# One atom, three states: the turn-on delay of a dopant

**Student:** The dopant shutter opens at one instant and the flux is constant from then on. Why isn't the doping profile a step?

**Lecturer:** Because an arriving atom first sits on the surface. Let me fix the premises. A flux $J$ of dopant atoms, counted per area and time, adsorbs from $t=0$ onto a surface with no dopant on it. The film grows at constant speed $v$. An adsorbed atom is buried at rate $K_i$ and desorbs at rate $K_d$. Both rates are positive constants, the atoms act independently, and a buried atom stays where it was buried. Depth $z$ is measured from the surface position at $t=0$ into the new film, so the growth front is at $z=vt$. The density $n(z)$ is the mean number of dopant atoms per volume, not the carrier density.

**Student:** That is already a surface full of atoms. What is the smallest model?

**Lecturer:** One atom with three states: on the surface (S), buried (B) and desorbed (V). Put the probabilities in a column $p=(p_S,p_B,p_V)^T$. Then

$$\frac{dp}{dt}=Gp,\qquad G=\begin{pmatrix}-k&0&0\\K_i&0&0\\K_d&0&0\end{pmatrix},\qquad k=K_i+K_d .$$

**Student:** Why three? Two states, "on the surface" and "gone", would be smaller.

**Lecturer:** Then burial and desorption would be merged, and the probability of "gone" would not by itself show how many atoms end up in the film. Two distinct exits and one starting state make three.

**Student:** Fine. Now you need a matrix exponential.

**Lecturer:** A short one. Multiplying out gives $G^2=-kG$, hence $G^m=(-k)^{m-1}G$ for $m\ge1$. The exponential series then sums to

$$e^{Gt}=1+\frac{1-e^{-kt}}{k}\,G .$$

For an atom that lands at time zero, the first column gives

$$p_S=e^{-kt},\qquad p_B=\frac{K_i}{k}\left(1-e^{-kt}\right),\qquad p_V=\frac{K_d}{k}\left(1-e^{-kt}\right).$$

The three add up to 1.

## From one atom to the profile

**Student:** One atom has no density profile. You still owe me $n(z)$.

**Lecturer:** Add up the arrivals. Between $s$ and $s+ds$, a number $J\,ds$ lands per area. At a later time $t$, each of these atoms is still on the surface with probability $p_S(t-s)$ and is then buried at rate $K_i$. The number buried per area and time is therefore

$$b(t)=J\int_0^t K_i\,p_S(t-s)\,ds=J\int_0^t\frac{dp_B}{du}\,du=J\,p_B(t).$$

During $dt$ the film thickens by $v\,dt$ and takes up $b\,dt$ atoms per area. So $n=b/v$ at $z=vt$:

$$n(z)=\frac{J}{v}\,p_B\!\left(\frac{z}{v}\right)=\frac{JK_i}{v(K_i+K_d)}\left[1-e^{-(K_i+K_d)z/v}\right].$$

The profile is the density $J/v$, which the film would have if each atom were buried on arrival, times the probability that one atom is buried within the time $z/v$.

**Student:** The general statement starts from a surface population, not from a single atom. Do they agree?

**Lecturer:** Let $N(t)$ be the mean number of adsorbed dopant atoms per area. The general balance is

$$\frac{dN}{dt}=J-(K_i+K_d)N,\qquad N(0)=0,\qquad n=\frac{K_iN}{v}.$$

Its solution is $N=(J/k)(1-e^{-kt})$. Insert it into $n=K_iN/v$ with $t=z/v$, and the same profile appears. The two descriptions agree at every depth, because the balance is linear in $N$ and the arrivals superpose.

**Student:** I'd like to see numbers.

**Lecturer:** Take a model film set up after Sn doping of GaAs at 550 °C. The temperature and both rates are held fixed. The growth speed is 0.25 nm/s and the dopant flux is 5 × 10¹⁰ cm⁻² s⁻¹. The rates are assumed: $K_i$ = 0.02 s⁻¹ and $K_d$ = 0.005 s⁻¹. What follows belongs to this model and is not a measurement of Sn in GaAs. In the table, the third column uses the exponential of the three-state matrix, and the fourth uses the closed profile.

| Depth (nm) | $p_B(z/v)$ | $n$ from three states (cm⁻³) | $n$ from the profile (cm⁻³) |
|---|---|---|---|
| 5 | 0.315 | 6.30 × 10¹⁷ | 6.30 × 10¹⁷ |
| 10 | 0.506 | 1.01 × 10¹⁸ | 1.01 × 10¹⁸ |
| 30 | 0.760 | 1.52 × 10¹⁸ | 1.52 × 10¹⁸ |

The plateau is $n_\infty=JK_i/(vk)$ = 1.60 × 10¹⁸ cm⁻³.

## What is delayed?

**Student:** I object to the word "delay". Your formula starts rising at $z=0$. Nothing waits.

**Lecturer:** Then define the delay by the dose. Write $\lambda=v/k$ and integrate the profile down to depth $z$:

$$D(z)=\int_0^z n\,dz'=n_\infty\left[z-\lambda\left(1-e^{-z/\lambda}\right)\right].$$

For $z\gg\lambda$ this approaches $n_\infty(z-\lambda)$. That is the dose of an abrupt step that begins at $\lambda$ instead of zero. The delay length is thus

$$\lambda=\frac{v}{K_i+K_d},$$

which is 10 nm here.

**Student:** So at that depth the doping is complete?

**Lecturer:** No. At $z=\lambda$ the density is $1-1/e$, or 0.632, of the plateau. Setting $1-e^{-z/\lambda}=9/10$ gives $z=\lambda\ln 10$, which is 23.0 nm. The length $\lambda$ measures the displaced dose, not the end of the transient.

**Student:** Here is my real objection. The profile contains buried atoms, and burial happens at rate $K_i$. Those atoms should wait $1/K_i$ on average, so the delay should be $v/K_i$. Desorbed atoms never enter the film. Why should their rate matter?

**Lecturer:** Because you select the atoms that were buried before they could desorb. That selection favours short waits. The probability of burial between $t$ and $t+dt$ is $K_ie^{-kt}dt$, and the total probability of burial is $K_i/k$. Among buried atoms, the waiting time therefore has the density

$$\frac{K_ie^{-kt}}{K_i/k}=k\,e^{-kt},$$

with mean

$$\int_0^\infty t\,k\,e^{-kt}\,dt=\frac1k .$$

During that mean wait the front advances by $v/k=\lambda$. Your estimate $v/K_i$ would give 12.5 nm, which is too long.

**Student:** Then desorption makes the interface sharper? That sounds like getting something for nothing.

**Lecturer:** You pay in density. Expand the profile at small $z$:

$$n(z)=\frac{JK_i}{v^2}\,z+O(z^2).$$

The initial slope doesn't contain $K_d$. Desorption lowers the plateau by the factor $K_i/k$, here 0.800, while the profile sets out with the same slope. The tangent at the origin meets the lower plateau at

$$z=\frac{n_\infty}{JK_i/v^2}=\frac{v}{k}=\lambda .$$

The delay is shorter because the plateau is lower, not because the first layers receive more dopant.

$K_d$ takes the values 0, 0.005 and 0.02 s⁻¹ in the three profiles plotted here, with $J$ = 5 × 10¹⁰ cm⁻² s⁻¹, $v$ = 0.25 nm/s and $K_i$ = 0.02 s⁻¹ held fixed. All three set out from the origin with the same slope. The larger $K_d$ is, the lower the plateau and the shallower the depth at which the profile levels off.

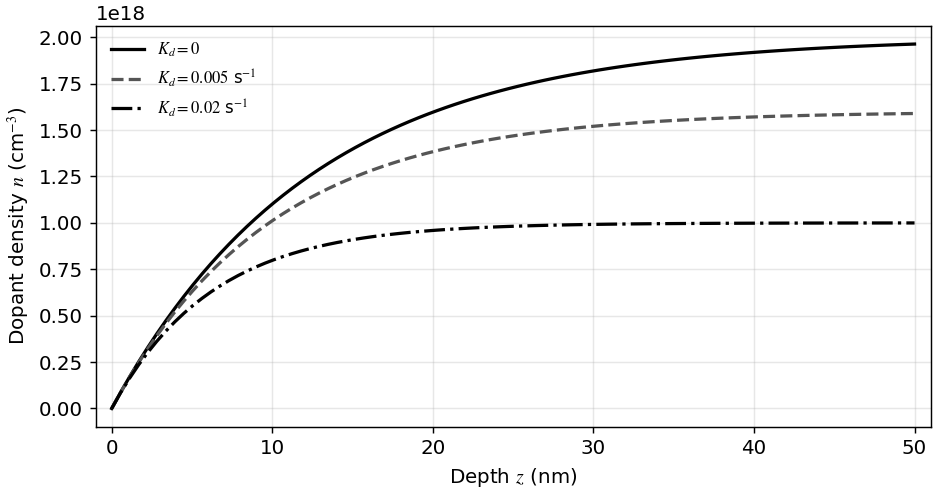

## Growing more slowly

**Student:** If I halve the growth speed, I halve the delay. Correct?

**Lecturer:** If $K_i$ and $K_d$ keep their values, yes. The model then gives 5 nm, and at fixed $J$ the plateau doubles, because $n_\infty\propto1/v$.

**Student:** But burial is done by the growing film. Shouldn't $K_i$ drop when growth slows down?

**Lecturer:** That is a different premise, and the formula can take it. Suppose $K_i=av$ with a fixed burial probability $a$ per grown length. Then

$$\lambda=\frac{v}{av+K_d}=\frac{1}{a+K_d/v}.$$

Choose $a$ so that $K_i$ has its assumed value at the original speed. Half the speed now gives 8.33 nm. Without desorption, $\lambda=1/a$ would not depend on speed at all. So a statement about how the delay scales with $v$ needs a statement about what happens to $K_i$.

## Making the step abrupt

**Student:** Back to fixed rates and the original speed. Can I remove the delay by putting the missing atoms on the surface beforehand?

**Lecturer:** How many would you put there?

**Student:** The missing dose: $n_\infty\lambda=JK_i/k^2$, which is 1.60 × 10¹² cm⁻².

**Lecturer:** That is too few. Some of those atoms will desorb. Let a burst place $N_0$ atoms per area on the surface at $t=0$, so briefly that neither burial nor desorption acts during the burst. The balance then has the solution

$$N(t)=\frac{J}{k}+\left(N_0-\frac{J}{k}\right)e^{-kt}.$$

The transient vanishes for

$$N_0=\frac{J}{K_i+K_d},$$

which is 2.00 × 10¹² cm⁻² here. With $N$ constant, $n=K_iN/v$ equals $n_\infty$ from $z=0$ onward.

**Student:** But that is more than the film was missing. Won't the first layers be overdoped?

**Lecturer:** Follow the burst atoms separately. They contribute

$$\frac{K_iN_0}{v}e^{-kz/v}=n_\infty e^{-z/\lambda}$$

to the density. The steady flux contributes $n_\infty(1-e^{-z/\lambda})$. The sum is $n_\infty$ at each depth, so no layer is overdoped. Of the burst, the fraction $K_i/k$ is buried, and $(K_i/k)(J/k)$ is the missing dose you calculated. The rest desorbs.

**Student:** And when I close the dopant shutter, does the same trick give me a sharp far edge?

**Lecturer:** No. With $J=0$ the surface still holds $J_0/k$ atoms per area, where $J_0$ is the flux before closing. If growth continues with the same rates, they decay as $e^{-kt}$ and leave a tail $n_\infty e^{-(z-z_c)/\lambda}$ beyond the closing position $z_c$. The tail contains $n_\infty\lambda$ atoms per area, as many as were missing at an uncorrected turn-on. An initial burst fills the leading edge; it doesn't empty the surface at the end.

**Student:** So one atom's waiting time sets both edges.

**Lecturer:** Yes, under the premises we fixed. Its mean wait $1/(K_i+K_d)$, multiplied by $v$, is the delay length. Its burial probability $K_i/(K_i+K_d)$, multiplied by $J/v$, is the plateau.